# Germanium pile-up ahead of a parabolic germanosilicide front

A metal reacts with a silicon–germanium alloy, and the germanosilicide grows into the alloy. If the silicide takes up less germanium than the alloy next to it holds, the remainder is pushed ahead of the front. This guide derives the germanium fraction at the front. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

The coordinate $z$ measures depth from the original alloy surface. At time $t>0$ the silicide occupies $0<z<s(t)$ and the alloy occupies $z>s(t)$. The symbol $x$ denotes the atomic fraction Ge/(Si + Ge), so metal atoms are left out of the count. The premises are:

1. **Semi-infinite, uniform alloy.** At $t=0$ the fraction is $x_0$ at every depth $z>0$, with $0<x_0<1$. At later times $x\to x_0$ as $z\to\infty$.
2. **Equal atomic densities.** Alloy and silicide both contain $N$ atoms of Si and Ge together per unit volume.
3. **Diffusion in the alloy.** Ge and Si exchange places one for one, so $N$ stays constant and there is no net drift. The Ge flux is $J=-ND\,\partial x/\partial z$ with constant $D$. The composition is treated as a continuous function of depth.
4. **Parabolic front.** The position is prescribed as
$$s(t)=2\eta\sqrt{Dt},\qquad \eta>0 .$$
5. **Partial incorporation.** The silicide formed at the front has the Ge fraction $k\,x_i$, where $x_i$ is the alloy fraction at $z=s^+$ and $k$ is an assumed constant with $0\le k\le 1$.
6. **Immobile Ge in the silicide.** Once incorporated, Ge stays at its depth $z$. No Ge is lost elsewhere.

The number $\eta$ compares two lengths: $\eta=s/(2\sqrt{Dt})$. A large $\eta$ means that the front has consumed a thickness much larger than the diffusion length $2\sqrt{Dt}$. This is the nearly frozen alloy.

## 2. The balance at the moving front

**Predict.** In a short time the front advances by $ds$. How many Ge atoms per unit area must diffuse away into the alloy? Does your answer contain $x_0$ or $x_i$?

Sit on the front, which moves with velocity $v=ds/dt$. Relative to the front, the Ge flux on the alloy side is $J-Nx_iv$: the diffusive flux minus the Ge that the front overtakes. On the silicide side Ge is immobile, so its flux relative to the front is $-Nkx_iv$. The front has no thickness and stores no atoms, hence the two fluxes are equal:
$$J-Nx_iv=-Nkx_iv .$$
Solving for $J$ and inserting Fick's law gives
$$-D\left.\frac{\partial x}{\partial z}\right|_{z=s^+}=(1-k)\,x_i\,\frac{ds}{dt}. \tag{1}$$

The answer contains $x_i$, because the front meets alloy that is already enriched. The density $N$ has cancelled because it is the same in both phases.

The silicon count agrees with this. The front overtakes Si at the rate $N(1-x_i)v$. The one-for-one exchange brings a further $N(1-k)x_iv$ to the front. The sum is $N(1-kx_i)v$, which is the Si content of the new silicide.

## 3. From a partial to an ordinary differential equation

Conservation of Ge in the alloy, with Fick's law and constant $N$ and $D$, reads
$$\frac{\partial x}{\partial t}=D\,\frac{\partial^2x}{\partial z^2},\qquad z>s(t). \tag{2}$$

**Predict.** The premises supply no fixed length. Which combination of $z$, $D$ and $t$ can the profile depend on, and where does the front lie in that variable?

The dimensionless combination is
$$u=\frac{z}{2\sqrt{Dt}},$$
and the front lies at the fixed value $u=\eta$. We therefore look for a solution $x(z,t)=f(u)$. The derivatives follow from the chain rule:
$$\frac{\partial u}{\partial t}=-\frac{u}{2t},\qquad \frac{\partial u}{\partial z}=\frac{1}{2\sqrt{Dt}},$$
so that
$$\frac{\partial x}{\partial t}=-\frac{u}{2t}f'(u),\qquad D\frac{\partial^2x}{\partial z^2}=\frac{1}{4t}f''(u).$$
Insert both into (2) and multiply by $4t$:
$$f''+2u f'=0 .$$

**Predict.** Which factor turns the left side into a single derivative?

Multiplication by $e^{u^2}$ gives $\left(e^{u^2}f'\right)'=0$. Hence $f'=Ce^{-u^2}$ with a constant $C$. Integrate from $u$ to infinity, use $f(\infty)=x_0$, and recall the definition
$$\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-w^2}\,dw .$$
With $A=-C\sqrt\pi/2$ the profile is
$$x(z,t)=x_0+A\,\operatorname{erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right). \tag{3}$$

This meets both parts of premise 1. At fixed $t$ the fraction tends to $x_0$ as $z\to\infty$. At fixed $z>0$ the variable $u$ tends to infinity as $t\to0$, so the initial fraction is $x_0$ as well. One constant, $A$, remains.

## 4. Fixing the amplitude

**Predict.** Both sides of (1) change with time. What must happen to the time dependence if $A$ is to be a constant?

At the front, (3) gives the gradient
$$\left.\frac{\partial x}{\partial z}\right|_{s^+}=-\frac{2A}{\sqrt\pi}e^{-\eta^2}\,\frac{1}{2\sqrt{Dt}}=-\frac{A\,e^{-\eta^2}}{\sqrt{\pi Dt}} .$$
The front velocity is
$$\frac{ds}{dt}=\eta\sqrt{\frac{D}{t}} .$$
Equation (1) becomes
$$A\,e^{-\eta^2}\sqrt{\frac{D}{\pi t}}=(1-k)\,x_i\,\eta\sqrt{\frac{D}{t}} .$$
The factor $\sqrt{D/t}$ cancels, and
$$A=(1-k)\,x_i\,\sqrt\pi\,\eta\,e^{\eta^2}. \tag{4}$$

The cancellation is what makes a constant interface fraction compatible with a slowing front: the rejection rate and the diffusive flux both fall as $t^{-1/2}$.

## 5. The interface fraction

**Predict.** Equation (4) contains the unknown $x_i$. Which second relation between $A$ and $x_i$ is still unused?

Evaluate (3) at the front, $u=\eta$:
$$x_i=x_0+A\operatorname{erfc}\eta .$$
Insert (4) and define
$$F(\eta)=\sqrt\pi\,\eta\,e^{\eta^2}\operatorname{erfc}\eta . \tag{5}$$
Then $x_i=x_0+(1-k)F\,x_i$. Collecting the terms in $x_i$ gives
$$\boxed{\,x_i=\frac{x_0}{1-(1-k)\sqrt\pi\,\eta\,e^{\eta^2}\operatorname{erfc}\eta}\,} \tag{6}$$

The right side contains no time, so $x_i$ is constant. By premises 5 and 6 the silicide then has the uniform Ge fraction $kx_i$.

The division requires a nonzero denominator, and a fraction must not exceed one. Both points depend on the size of $F$.

## 6. How large can $F$ become?

**Predict.** For large $\eta$, $e^{\eta^2}$ grows while $\operatorname{erfc}\eta$ shrinks. Does $F$ grow without limit, vanish, or settle at a finite value?

Write the complementary error function as an integral and substitute $w=\eta+y/(2\eta)$. Then $dw=dy/(2\eta)$ and $w^2=\eta^2+y+y^2/(4\eta^2)$. The factors $e^{\eta^2}$ and $2\eta$ cancel:
$$F(\eta)=2\eta\,e^{\eta^2}\int_\eta^\infty e^{-w^2}dw=\int_0^\infty e^{-y}\,e^{-y^2/(4\eta^2)}\,dy . \tag{7}$$

Three properties follow:

- The integrand is positive and, for $y>0$, smaller than $e^{-y}$. Since $\int_0^\infty e^{-y}dy=1$, we have $0<F<1$.
- For each $y>0$ the integrand increases with $\eta$, so $F$ increases with $\eta$.
- For $q\ge0$ the inequalities $1-q\le e^{-q}\le1-q+q^2/2$ hold. They follow from $e^{-q}\le1$ by integrating from 0 to $q$ once and then twice. Set $q=y^2/(4\eta^2)$ and use $\int_0^\infty y^ne^{-y}dy=n!$ for $n=2$ and $n=4$:
$$1-\frac{1}{2\eta^2}\le F(\eta)\le1-\frac{1}{2\eta^2}+\frac{3}{4\eta^4}. \tag{8}$$

Thus $F\to1$ as $\eta\to\infty$. At the other end, $\operatorname{erfc}\eta\le1$ gives $F\le\sqrt\pi\,\eta e^{\eta^2}$, so $F\to0$ as $\eta\to0$.

## 7. The range of the result

For $0\le k<1$, $F<1$ gives $1-(1-k)F>k\ge0$. For $k=1$ the denominator equals one. It is therefore positive throughout the range of premise 5.

By (4), $A\ge0$, so the profile (3) does not increase with depth. Its largest value in the alloy is $x_i$. The condition for an admissible profile is therefore $x_i<1$, which by (6) is
$$(1-k)F(\eta)<1-x_0 . \tag{9}$$

**Predict.** For which $k$ does this hold at every front speed?

If $x_0\le k<1$, then $(1-k)F<1-k\le1-x_0$, and (9) holds for every $\eta$. For $k=1$ its left side vanishes, and it holds too. If $k<x_0$, condition (9) requires
$$F(\eta)<\frac{1-x_0}{1-k}<1 .$$
Since $F$ rises continuously from 0 towards 1, this sets a finite upper bound on $\eta$. At that bound the alloy at the front would be pure Ge, and the premise of a constant $k$ can no longer be kept for larger $\eta$.

## 8. The frozen limit

**Predict.** Let $\eta\to\infty$. Does the interface fraction return to $x_0$ because diffusion has become weak?

With $F\to1$, equation (6) gives, for $k>0$,
$$x_i\to\frac{x_0}{k},\qquad kx_i\to x_0 , \tag{10}$$
where $x_0<k$ keeps the limiting fraction below one. The enrichment does not disappear. Weak diffusion confines the rejected Ge to a layer that is thin compared with $s$, as (12) below shows, and as $\eta\to\infty$ the Ge fraction of the silicide, $kx_i$, approaches $x_0$.

The layer thickness follows from the stored excess. Integration by parts gives
$$\int_\eta^\infty\operatorname{erfc}u\,du=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta .$$
With $dz=2\sqrt{Dt}\,du$, equation (4) and $A\operatorname{erfc}\eta=x_i-x_0$, the excess is
$$\int_s^\infty(x-x_0)\,dz=2\sqrt{Dt}\,\eta\left[(1-k)x_i-(x_i-x_0)\right]=s\,(x_0-kx_i). \tag{11}$$

The right side is the Ge missing from the silicide, so (11) confirms that Ge is conserved overall.

For $k<1$, define the width $W$ as the excess divided by the enrichment at the front, $x_i-x_0$. From (6),
$$x_0-kx_i=\frac{x_0(1-k)(1-F)}{1-(1-k)F},\qquad x_i-x_0=\frac{x_0(1-k)F}{1-(1-k)F},$$
and therefore
$$\frac{W}{s}=\frac{1-F}{F}. \tag{12}$$
The relative width depends on $\eta$ alone. By (8) it tends to zero as $\eta\to\infty$.

## 9. Numerical illustration: a nearly frozen alloy

Take a model alloy with $x_0=0.25$, an assumed incorporation coefficient $k=0.8$ and an assumed front parameter $\eta=10$. The results belong to this model.

**Predict.** Will $x_i$ lie nearer to $x_0$ or to $x_0/k$?

**Step 1: the function $F$.** The bounds (8) are 0.995000 and 0.995075. Equation (5) gives
$$F=0.995073,$$
which lies between them.

**Step 2: the denominator.**
$$1-(1-k)F=0.80099.$$

**Step 3: the interface fraction.**
$$x_i=\frac{0.25}{0.80099}=0.3121.$$

The frozen limit (10) is $x_0/k=0.3125$, so $x_i$ lies nearer to $x_0/k$. Since $x_0<k$, condition (9) is met, in agreement with the computed $x_i<1$.

**Step 4: the silicide.** Its Ge fraction is $kx_i=0.2497$, slightly below the original $x_0$. The difference, multiplied by $s$, supplies the pile-up.

Both Ge fractions rise with $\eta$: the alloy at the front goes from near $x_0$ towards $x_0/k$, while the silicide goes from near $kx_0$ towards $x_0$. The curves show $x_i$ from (6) and the corresponding $kx_i$ against $\eta$, with $x_0=0.25$ and $k=0.8$ held fixed, and the horizontal lines mark the two frozen limits (10).

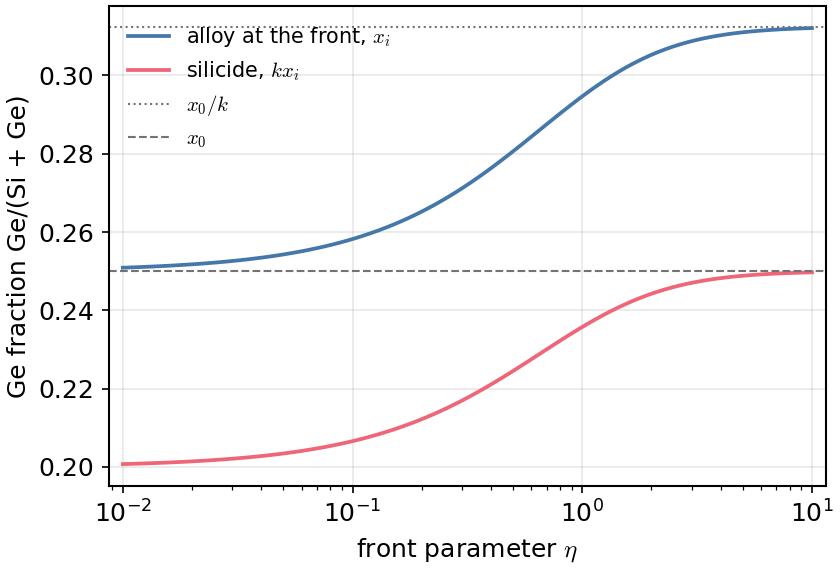

**Step 5: the width.** Equation (12) gives $W/s=0.00495$. The consumed thickness is thus 202 times the pile-up width. For the continuous profile of premise 3, $W$ must span many atomic spacings, so $s$ must be large compared with 202 atomic spacings.

Under these premises the front carries a thin layer in which the Ge fraction rises from 0.25 in the distant alloy to 0.3121 at the interface.